\section*{CARS line shape with a non-resonant background}

\textbf{Conventions.} Fields are $E=\tfrac12\sum_j E_j e^{i(k_jz-\omega_jt)}+\text{c.c.}$ with pump $p$, Stokes $S$ and anti-Stokes $a$, where $\omega_a=2\omega_p-\omega_S$. All polarizations are parallel. The detuning is $x=\omega_v-(\omega_p-\omega_S)$, and $\operatorname{sinc}u=\sin u/u$. The effective susceptibility $\chi$ absorbs all permutation factors:
\begin{equation}
P_a=\varepsilon_0\,\chi\,E_p^2E_S^* .
\label{eq:def}
\end{equation}

\subsection*{Problem 1. The resonant term}
A molecule has a vibrational coordinate $Q$ with reduced mass $m$, angular frequency $\omega_v$ and damping $\Gamma$. Its polarizability is isotropic, $\alpha=\alpha_0+\alpha'Q$. Find the resonant part of $\chi$ for $N_v$ such molecules per volume, with $|x|,\Gamma\ll\omega_v$. Local-field corrections are left out.

\textbf{Solution.} The energy $-\tfrac12\alpha E^2$ gives the force $\tfrac12\alpha'E^2$, so
\begin{equation}
\ddot Q+2\Gamma\dot Q+\omega_v^2Q=\frac{\alpha'}{2m}E^2 .
\end{equation}
Let $\Omega=\omega_p-\omega_S$. At fixed $z$, with the spatial phases absorbed in the amplitudes, $E^2$ contains $\tfrac12E_pE_S^*e^{-i\Omega t}+\text{c.c.}$ Writing $Q=\tfrac12Q_\Omega e^{-i\Omega t}+\text{c.c.}$ gives
\begin{equation}
Q_\Omega=\frac{\alpha'}{2m}\,\frac{E_pE_S^*}{\omega_v^2-\Omega^2-2i\Gamma\Omega}.
\end{equation}
With $\Omega=\omega_v-x$, the denominator is $2\omega_v(x-i\Gamma)$ to first order in $x$ and $\Gamma$. The dipole $\alpha'QE$ oscillates at $\Omega+\omega_p=\omega_a$ with $P_a=\tfrac12N_v\alpha'Q_\Omega E_p$. Comparison with \eqref{eq:def} gives
\begin{equation}
\chi_R=\frac{A}{x-i\Gamma},\qquad A=\frac{N_v\alpha'^2}{8\varepsilon_0m\omega_v}.
\label{eq:A}
\end{equation}
Hence $A>0$ and $A\propto N_v$.

\subsection*{Problem 2. From polarization to intensity}
Add a real, frequency-independent background $\chi_{NR}>0$. Find the anti-Stokes intensity after a length $L$ for undepleted plane waves, a slowly varying anti-Stokes envelope, no absorption and no anti-Stokes input.

\textbf{Solution.} Both contributions drive the same field, so their susceptibilities add before squaring:
\begin{equation}
\chi=\chi_{NR}+\frac{A}{x-i\Gamma}.
\end{equation}
Let $\Delta k=2k_p-k_S-k_a$ and $k_a=n_a\omega_a/c$. Dropping the second derivative of the envelope in the wave equation leaves
\begin{equation}
\frac{dE_a}{dz}=\frac{i\omega_a}{2n_ac}\,\chi E_p^2E_S^*\,e^{i\Delta kz}.
\end{equation}
The integral over $z$ is
\begin{equation}
\int_0^Le^{i\Delta kz}dz=L\,e^{i\Delta kL/2}\operatorname{sinc}\frac{\Delta kL}{2}.
\end{equation}
Inserting $I_j=\tfrac12n_j\varepsilon_0c|E_j|^2$ for each wave gives
\begin{equation}
I_a=\frac{\omega_a^2}{\varepsilon_0^2c^4n_an_p^2n_S}\left|\chi_{NR}+\frac{A}{x-i\Gamma}\right|^2I_p^2I_SL^2\operatorname{sinc}^2\frac{\Delta kL}{2}.
\label{eq:I}
\end{equation}

\subsection*{Problem 3. The normalized line shape}
Divide \eqref{eq:I} by its value for $A=0$. Take the prefactor and $\Delta k$ as constant over the scan and unchanged by setting $A=0$. Separate interference from the purely resonant signal.

\textbf{Solution.} With $a=A/\chi_{NR}$,
\begin{equation}
R(x)=\left|1+\frac{a}{x-i\Gamma}\right|^2=\frac{(x+a)^2+\Gamma^2}{x^2+\Gamma^2}
=1+\frac{2ax}{x^2+\Gamma^2}+\frac{a^2}{x^2+\Gamma^2}.
\label{eq:R}
\end{equation}
The middle term is interference. It is odd in $x$ and linear in $a$. The last term is an even Lorentzian, quadratic in $a$.

\subsection*{Problem 4. Maximum and minimum}
Find the positions and heights of the extrema of $R$ for $a>0$.

\textbf{Solution.} Differentiation gives
\begin{equation}
R'(x)=-\frac{2a\,(x^2+ax-\Gamma^2)}{(x^2+\Gamma^2)^2}.
\end{equation}
The extrema therefore solve $x^2+ax-\Gamma^2=0$:
\begin{equation}
x_\pm=\frac{-a\pm s}{2},\qquad s=x_+-x_-=\sqrt{a^2+4\Gamma^2}.
\label{eq:x}
\end{equation}
Where $R'=0$, $R$ equals the ratio of the derivatives of its numerator and denominator, so $R(x_\pm)=1+a/x_\pm$. Using $x_+x_-=-\Gamma^2$,
\begin{equation}
R_\pm=\left(\frac{s\pm a}{2\Gamma}\right)^2,\qquad R_+R_-=1 .
\label{eq:h}
\end{equation}
Since $s>2\Gamma$, $R_+>1$ and thus $R_-<1$. Because $R\to1$ at large $|x|$, $x_+$ is the maximum and $x_-$ the minimum. The maximum has $x_+>0$, so it lies at a Raman shift $\omega_p-\omega_S$ below $\omega_v$.

Two combinations of the heights follow:
\begin{equation}
R_+-R_-=\frac{as}{\Gamma^2},\qquad \sqrt{R_+}-\sqrt{R_-}=\frac{a}{\Gamma}.
\label{eq:c}
\end{equation}

\subsection*{Problem 5. Weak resonance and concentration}
A species of mole fraction $y$ is diluted in a gas with no resonance in the scanned window. Total density, $\Gamma$ and $\chi_{NR}$ do not depend on $y$; for $\chi_{NR}$ this means equal non-resonant responses per molecule. How does the signal depend on $y$?

\textbf{Solution.} By \eqref{eq:A}, $A\propto y$, hence $r=a/\Gamma\propto y$. For $r\ll1$, the first order of \eqref{eq:R} is
\begin{equation}
R(x)-1\simeq\frac{2ax}{x^2+\Gamma^2}.
\label{eq:weak}
\end{equation}
The deviation from the background is dispersive and linear in $y$. In this order its extrema lie at $x=\pm\Gamma$ and have heights $\pm r$. At $x=0$ the linear term vanishes, and \eqref{eq:R} leaves $R-1=r^2\propto y^2$.

The contrast between maximum and minimum is, from \eqref{eq:c},
\begin{equation}
R_+-R_-=2r\sqrt{1+\frac{r^2}{4}}=2r+\frac{r^3}{4}+\dots
\label{eq:d}
\end{equation}
It has no quadratic term. The difference $\sqrt{R_+}-\sqrt{R_-}=r$ is linear in $y$ for every $r>0$ under the stated premises. With $\chi_{NR}=0$, \eqref{eq:I} would instead give a signal proportional to $A^2\propto y^2$.

\subsection*{Problem 6. CO in N$_2$ at atmospheric pressure}
A process gas contains 1 percent CO in N$_2$ at 101.325 kPa and 300 K. Treat it as an ideal gas and use the premises of Problems 1 to 5. The atomic masses in CO are 12 and 16 amu. The model assumes:
\begin{itemize}
\item one isolated CO line at 2100 cm$^{-1}$, to which a fraction of 5 percent of the CO molecules contributes;
\item a half width $\Gamma/(2\pi c)$ of 0.05 cm$^{-1}$ at this pressure;
\item a polarizability derivative $\alpha'/(4\pi\varepsilon_0)$ of 1.5 \AA$^2$;
\item a background $\chi_{NR}$ of 2 × 10⁻²⁶ m$^2$\,V$^{-2}$.
\end{itemize}
Find the line shape parameters, and test the linearity in concentration.

\textbf{Solution.} The total density is $N=p/(k_BT)$, which gives 2.45 × 10²⁵ m$^{-3}$. The reduced mass is 6.86 amu. With $f$ the contributing fraction, $N_v=fyN$, and \eqref{eq:A} gives
\begin{equation}
r=\frac{A}{\chi_{NR}\Gamma}=\frac{fyN\alpha'^2}{8\varepsilon_0m\omega_v\chi_{NR}\Gamma}.
\end{equation}
Its value is 0.567.

By \eqref{eq:x}, the maximum lies 0.0378 cm$^{-1}$ below the line centre on the Raman-shift axis, and the minimum 0.0661 cm$^{-1}$ above it. Their separation is 0.104 cm$^{-1}$. By \eqref{eq:h}, the signal rises to 1.75 times the background and falls to 0.571 times it.

A weak, nearly antisymmetric ripple on the background grows into a tall peak with a much shallower dip as the CO content rises, and the peak moves towards the line centre while the dip moves away from it. The curves show $R$ from \eqref{eq:R} against the detuning $x/(2\pi c)$ for 0.1, 1 and 3 percent CO, with the pressure fixed at 101.325 kPa, the temperature at 300 K, the half width at 0.05 cm$^{-1}$ and $\chi_{NR}$ at the value assumed above.

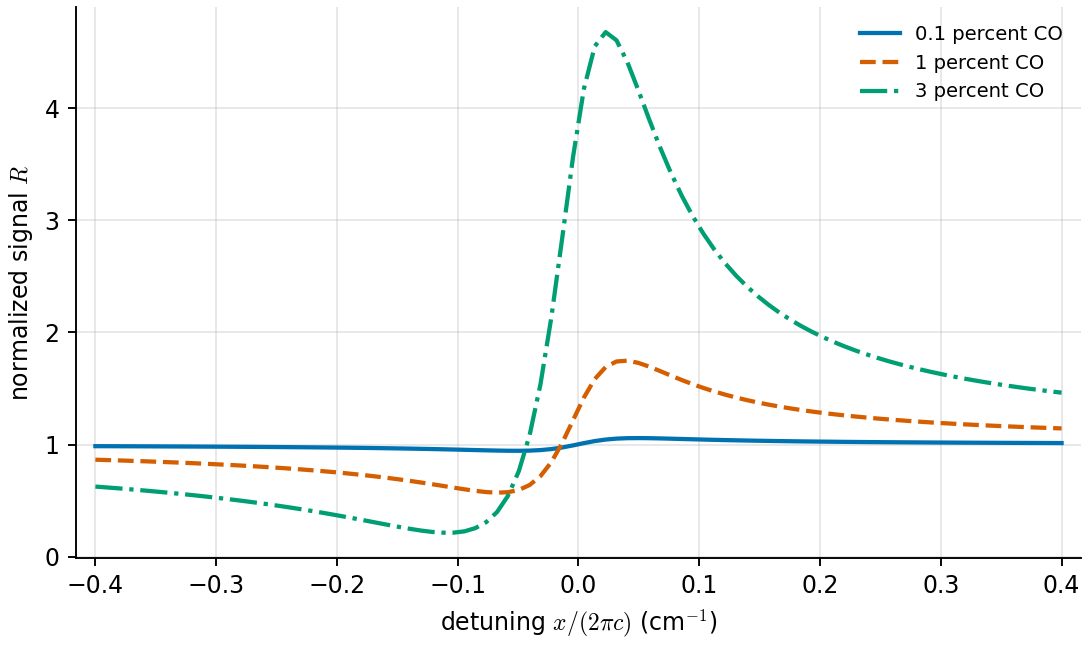

The same model at three mole fractions gives:

\begin{center}
\begin{tabular}{ccccc}
CO (percent) & $r$ & $R_+$ & $R_-$ & $R_+-R_-$ \\
\hline
0.1 & 0.0567 & 1.06 & 0.945 & 0.113 \\
1 & 0.567 & 1.75 & 0.571 & 1.18 \\
3 & 1.70 & 4.68 & 0.214 & 4.47
\end{tabular}
\end{center}

At 1 percent CO the contrast exceeds the linear law $2r$ by 3.9 percent; at 3 percent CO it exceeds it by 31 percent. In this model the profile at 1 percent is therefore an asymmetric dispersive curve whose contrast is still close to linear in the CO concentration. The asymmetry comes from the quadratic term in \eqref{eq:R}. To obtain the concentration without the weak-resonance approximation, take the two heights and use
\begin{equation}
y=\frac{8\varepsilon_0m\omega_v\chi_{NR}\Gamma}{fN\alpha'^2}\left(\sqrt{R_+}-\sqrt{R_-}\right).
\end{equation}